# The resistance between a disc and a surrounding contact

## Problem 1. The sheet and the gap

**Lecturer:** A conducting layer on an insulating base carries a metal disc of radius $r_1$ and a concentric outer contact that starts at $r_2>r_1$. The disc is at potential $U$, the outer contact is at zero, and a steady current $i_t$ flows between them. We want $R=U/i_t$ under four premises:

1. Each metal is ideal, meaning an equipotential.
2. The layer is a two-dimensional ohmic sheet whose potential $V(r)$ does not vary with depth or angle.
3. Its sheet resistance $R_{sh}$ is the same under the metal and in the gap.
4. The current density from metal at potential $V_m$ into the layer is $(V_m-V)/\rho_c$, with the same specific contact resistivity $\rho_c$ (resistance times area) at both contacts.

Find the equation for $V$ under a contact, and the resistance of the gap.

### Solution

**Student:** If the metal is an equipotential, shouldn't the layer beneath it be one too?

**Lecturer:** Current that enters the layer inside the disc has to reach the rim, and that takes a potential gradient. Let $i(r)$ be the total current in the layer through the circle of radius $r$, counted positive outward. A ring of width $dr$ has resistance $R_{sh}\,dr/(2\pi r)$, so

$$i(r)=-\frac{2\pi r}{R_{sh}}\frac{dV}{dr}.\tag{1}$$

Under metal, the ring also receives current through its area $2\pi r\,dr$. Charge conservation gives $di/dr=2\pi r\,(V_m-V)/\rho_c$. Inserting (1),

$$\frac1r\frac{d}{dr}\left(r\frac{dV}{dr}\right)=\frac{V-V_m}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sh}}}.\tag{2}$$

The length $L_T$ is called the transfer length.

**Student:** In the gap nothing enters from above, so $i=i_t$ there. Integrating (1) gives

$$R_{gap}=\frac{V(r_1)-V(r_2)}{i_t}=\frac{R_{sh}}{2\pi}\ln\frac{r_2}{r_1}.\tag{3}$$

## Problem 2. The disc

**Lecturer:** Find $R_{in}=[U-V(r_1)]/i_t$. Write $x=r/L_T$ and $x_k=r_k/L_T$. Use the modified Bessel functions $I_n$ and $K_n$, which are positive for $x>0$ and obey

$$I_0'=I_1,\quad (xI_1)'=xI_0,\quad K_0'=-K_1,\quad (xK_1)'=-xK_0.$$

### Solution

**Lecturer:** Let $u=U-V$ be the voltage across the interface. Equation (2) becomes $(xu')'=xu$, with primes denoting $d/dx$. By the four rules, both $I_0$ and $K_0$ solve it. With (1),

$$u=AI_0(x)+BK_0(x),\qquad i=\frac{2\pi x}{R_{sh}}\,[AI_1(x)-BK_1(x)].$$

**Student:** That is two constants, and the current at the rim fixes one. You can't drop $K_0$ just because it is inconvenient.

**Lecturer:** Look at the centre. As $x\to0$, $xK_1\to1$ and $xI_1\to0$, so $i\to-2\pi B/R_{sh}$. A nonzero $B$ would mean a finite current fed into or drawn from a single point of the layer. No such terminal exists, so $B=0$. The condition $i(r_1)=i_t$ then gives $A=i_tR_{sh}/[2\pi x_1I_1(x_1)]$, and

$$R_{in}=\frac{R_{sh}}{2\pi}\,\frac{I_0(x_1)}{x_1I_1(x_1)}.\tag{4}$$

**Student:** But $u$ differs from place to place. Why should its value at the rim define the resistance?

**Lecturer:** Check it against the dissipated power. The interface dissipates $u^2/\rho_c$ per unit area, and each ring of the sheet dissipates $i^2R_{sh}\,dr/(2\pi r)$. Together they give

$$P=\frac{i_t^2R_{sh}}{2\pi\,[x_1I_1(x_1)]^2}\int_0^{x_1}x\,(I_0^2+I_1^2)\,dx.$$

The integrand is the derivative of $xI_0I_1$, so the integral is $x_1I_0(x_1)I_1(x_1)$. Hence $P=i_t^2R_{in}$: equation (4) accounts for the heat in both the interface and the sheet beneath the disc.

## Problem 3. The outer contact and the sum

**Lecturer:** Find $R_{out}=V(r_2)/i_t$ for a wide outer contact, and then $R$. You may use the large-argument expansions

$$I_n\simeq\frac{e^x}{\sqrt{2\pi x}}\left(1-\frac{4n^2-1}{8x}\right),\qquad K_n\simeq\sqrt{\frac{\pi}{2x}}\,e^{-x}\left(1+\frac{4n^2-1}{8x}\right),$$

whose brackets omit terms of order $x^{-2}$.

### Solution

**Student:** "Wide" isn't a boundary condition. I want the contact to end somewhere.

**Lecturer:** Then let metal and layer both end at $r_3$, so that $i(r_3)=0$. Here $V_m=0$, and (2) and (1) give

$$V=C\,[K_0(x)+\varepsilon I_0(x)],\qquad i=\frac{2\pi Cx}{R_{sh}}\,[K_1(x)-\varepsilon I_1(x)].$$

The end condition fixes $\varepsilon=K_1(x_3)/I_1(x_3)$. Dividing $V$ by $i$ at $r_2$ removes $C$:

$$R_{out}(r_3)=\frac{R_{sh}}{2\pi x_2}\,\frac{K_0(x_2)+\varepsilon I_0(x_2)}{K_1(x_2)-\varepsilon I_1(x_2)}.\tag{5}$$

For large $x_3$ the expansions give $\varepsilon\simeq\pi e^{-2x_3}$. "Wide" means the limit $r_3\to\infty$ at fixed $r_2$, in which $\varepsilon$ vanishes and

$$R_{out}=\frac{R_{sh}}{2\pi}\,\frac{K_0(x_2)}{x_2K_1(x_2)}.$$

**Student:** And may I add three resistances when the current is spread out under the contacts?

**Lecturer:** The whole current $i_t$ crosses both circles $r_1$ and $r_2$, and $V$ is continuous there. The drops $U-V(r_1)$, $V(r_1)-V(r_2)$ and $V(r_2)$ add up to $U$. Therefore, under the four premises and for a wide outer contact,

$$\boxed{R=\frac{R_{sh}}{2\pi}\left[\ln\frac{r_2}{r_1}+\frac{L_T}{r_1}\frac{I_0(r_1/L_T)}{I_1(r_1/L_T)}+\frac{L_T}{r_2}\frac{K_0(r_2/L_T)}{K_1(r_2/L_T)}\right]}\tag{6}$$

No relation between $L_T$ and the two radii was needed.

## Problem 4. Small and large discs

**Lecturer:** Find the disc resistance for $r_1\ll L_T$. Then simplify (6) for $r_1\gg L_T$, and again when the gap $d=r_2-r_1$ is also much smaller than $r_1$.

### Solution

**Student:** I still expect the disc to contribute $\rho_c$ divided by its area.

**Lecturer:** That is the leading term for a small disc. The series $I_0=1+x^2/4+\dots$ and $I_1=x/2+x^3/16+\dots$ give $I_0/(xI_1)=2/x^2+1/4+O(x^2)$. Since $R_{sh}L_T^2=\rho_c$,

$$R_{in}\simeq\frac{\rho_c}{\pi r_1^2}+\frac{R_{sh}}{8\pi}\qquad(r_1\ll L_T).$$

For a large disc, divide the expansions of Problem 3:

$$\frac{I_0}{I_1}=1+\frac1{2x}+O(x^{-2}),\qquad\frac{K_0}{K_1}=1-\frac1{2x}+O(x^{-2}).$$

Now the leading term is $R_{in}\simeq R_{sh}L_T/(2\pi r_1)=\rho_c/(2\pi r_1L_T)$. The effective area is a strip of width $L_T$ along the rim.

Compare the full result (4) with the two leading terms, plotted in units of $R_{sh}/2\pi$ so that they depend only on $r_1/L_T$. The resistance follows the $1/r_1^2$ law of the whole area for a small disc and bends over to the $1/r_1$ law of the rim strip for a large one. The two leading terms cross at $r_1=2L_T$, where (4) exceeds both by a factor of 1.4.

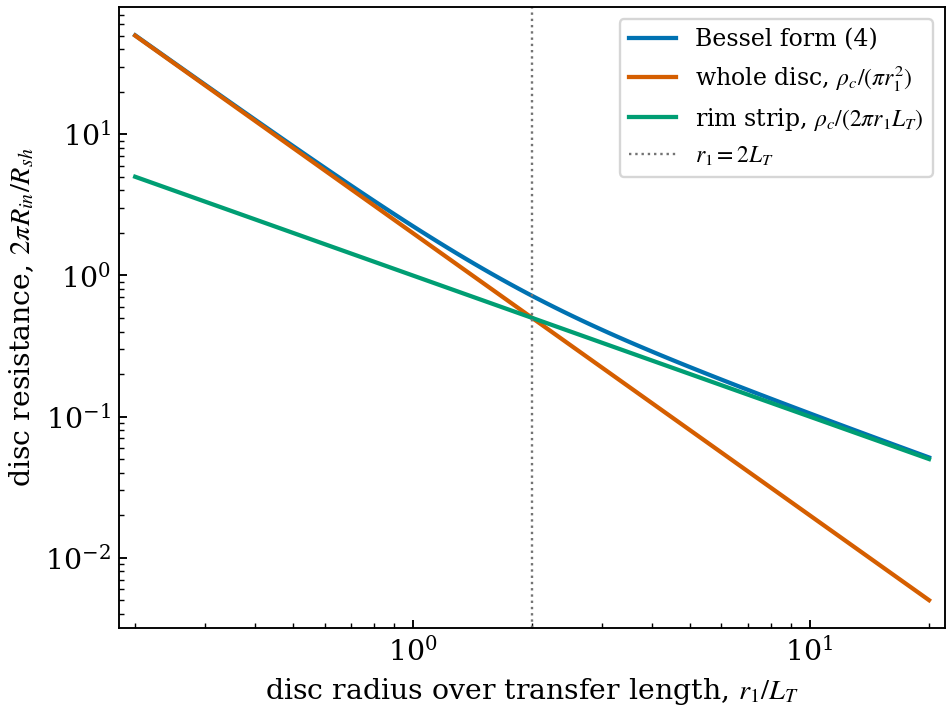

**Student:** Then I set both ratios to one and get a logarithmic form,

$$R\simeq\frac{R_{sh}}{2\pi}\left[\ln\frac{r_2}{r_1}+L_T\left(\frac1{r_1}+\frac1{r_2}\right)\right].\tag{7}$$

**Lecturer:** The next terms add $(R_{sh}L_T^2/4\pi)(r_1^{-2}-r_2^{-2})$ to it, so the corrections from the two contacts have opposite signs. If also $d\ll r_1$, then $\ln(r_2/r_1)\simeq d/r_1$ and $1/r_2\simeq1/r_1$, which leaves a straight line in $d$:

$$R\simeq\frac{R_{sh}}{2\pi r_1}\,(d+2L_T).\tag{8}$$

## Problem 5. Extracting the contact resistivity

**Lecturer:** Two structures share $r_1$, $R_{sh}$ and $\rho_c$. Their gaps are $d_a<d_b$ and their resistances are $R_a$ and $R_b$. Obtain $R_{sh}$ and $\rho_c$ from each of (8), (7) and (6).

### Solution

**Student:** The straight line has slope $m=(R_b-R_a)/(d_b-d_a)$, so

$$R_{sh}=2\pi r_1m,\qquad L_T=\frac12\left(\frac{R_a}{m}-d_a\right),$$

and $\rho_c=R_{sh}L_T^2$. Why do more?

**Lecturer:** Differentiate (7) with respect to the gap. Its slope is $(R_{sh}/2\pi)(1/r_2-L_T/r_2^2)$, which is below $R_{sh}/(2\pi r_1)$ at every gap. From readings that follow (7), your line therefore returns too low a sheet resistance.

To use (7) itself, form $Q=R_b/R_a$, in which $R_{sh}$ cancels. For $k=a,b$ define $\ell_k=\ln(1+d_k/r_1)$ and $s_k=1/r_1+1/(r_1+d_k)$. Then $Q(\ell_a+L_Ts_a)=\ell_b+L_Ts_b$, so

$$L_T=\frac{\ell_b-Q\ell_a}{Qs_a-s_b},\qquad R_{sh}=\frac{2\pi R_a}{\ell_a+L_Ts_a}.\tag{9}$$

For (6), call its square bracket $F_k(L_T)$ and solve the first of these equations numerically:

$$\frac{F_b(L_T)}{F_a(L_T)}=Q,\qquad R_{sh}=\frac{2\pi R_a}{F_a(L_T)}.\tag{10}$$

In each case $\rho_c=R_{sh}L_T^2$.

**Student:** Suppose premise 3 is wrong and the sheet resistance under both contacts is $R_{sk}$. Wouldn't the readings reveal it?

**Lecturer:** Not at the order of (7). Problems 2 and 3 go through with $R_{sk}$ in place of $R_{sh}$, and with transfer length $\sqrt{\rho_c/R_{sk}}$. For a disc much larger than that length,

$$R_k\simeq\frac1{2\pi}\left[R_{sh}\,\ell_k+\sqrt{\rho_cR_{sk}}\;s_k\right].$$

This depends on the geometry just as (7) does. Equation (9) returns the sheet resistance of the gap and an apparent transfer length $\sqrt{\rho_cR_{sk}}/R_{sh}$. The apparent contact resistivity is then $\rho_cR_{sk}/R_{sh}$, and premise 3 is what identifies it with $\rho_c$.

## Problem 6. Aluminium on n⁺ germanium

**Lecturer:** Model Al contacts on an n⁺ Ge layer, insulated from its substrate, by the four premises. Assume $R_{sh}$ = 40 Ω per square and $\rho_c$ = 1.0 × 10⁻⁵ Ω cm². Both are assumed parameters, so the results belong to the model and are not data for the materials. Take a large disc of radius 50 µm and a small one of radius 5 µm, each with gaps of 4 µm and 32 µm.

(a) Find the four resistances for a wide outer contact.

(b) For the large disc and the narrow gap, find the effect of an outer contact that is 15 µm wide.

(c) Treat the results of (a) as readings, and compare the three extractions.

### Solution

**Student:** Before any numbers: current passes from Al into Ge at the disc, and from Ge into Al outside. With a barrier at the interface, why should the two contacts share one $\rho_c$?

**Lecturer:** Let both interfaces obey the same law $j(u)$ for the current density, with $u=V_m-V$, $j(0)=0$ and a finite positive slope at $u=0$. To first order in $u$ we have $j=u/\rho_c$ with $1/\rho_c=j'(0)$, for either sign of $u$. So in this model $R$ is the resistance in the limit of zero bias.

**Student:** Then for (a), $L_T$ = 5 µm. The ratio $r_1/L_T$ is 10 for the large disc and 1 for the small one. The three terms of (6) give:

| $r_1$ (µm) | $d$ (µm) | $R_{in}$ (Ω) | $R_{gap}$ (Ω) | $R_{out}$ (Ω) | $R$ (Ω) |
|---|---|---|---|---|---|
| 50 | 4 | 0.671 | 0.490 | 0.564 | 1.725 |
| 50 | 32 | 0.671 | 3.149 | 0.377 | 4.197 |
| 5 | 4 | 14.262 | 3.742 | 2.826 | 20.830 |
| 5 | 32 | 14.262 | 12.742 | 0.807 | 27.811 |

For (b), the width $r_3-r_2$ is 3.0 transfer lengths. Equation (5) exceeds the wide limit of $R_{out}$ by 0.51 %, which raises $R$ by 0.17 %.

**Lecturer:** For (c), put the unrounded resistances of each pair into the formulas of Problem 5:

| $r_1$ (µm) | Analysis | $R_{sh}$ (Ω per square) | $L_T$ (µm) | Extracted $\rho_c$ over assumed $\rho_c$ |
|---|---|---|---|---|
| 50 | straight line (8) | 27.7 | 7.77 | 1.674 |
| 50 | logarithmic (7) | 40.2 | 5.00 | 1.004 |
| 50 | Bessel (6) | 40 | 5 | 1.000 |
| 5 | straight line (8) | 7.83 | 39.8 | 12.390 |
| 5 | logarithmic (7) | 50.4 | 6.46 | 2.102 |
| 5 | Bessel (6) | 40 | 5 | 1.000 |

The roots of (10) were sought between 1 µm and 20 µm.

**Student:** Of course (6) returns what you put in, since it made the readings. What if one reading is off?

**Lecturer:** Raise $R_b$ by 1 % and solve (10) again. The extracted $\rho_c$ falls by 2.7 % for the large disc and by 1.7 % for the small one.

Compare that with the errors that the simpler formulas make on faultless readings. For the large disc, the logarithmic form is within 1 % of the assumed $\rho_c$. The straight line overestimates it by 67 %, because it also needs $d\ll r_1$ and the wider gap has $d/r_1$ = 0.64. For the small disc, whose radius equals the transfer length, the condition $r_1\gg L_T$ fails as well. There the logarithmic form overestimates $\rho_c$ by a factor of 2.1 and the straight line by a factor of 12, so of the three analyses only the one with the Bessel ratios of (6) recovers the assumed $\rho_c$ for the small disc.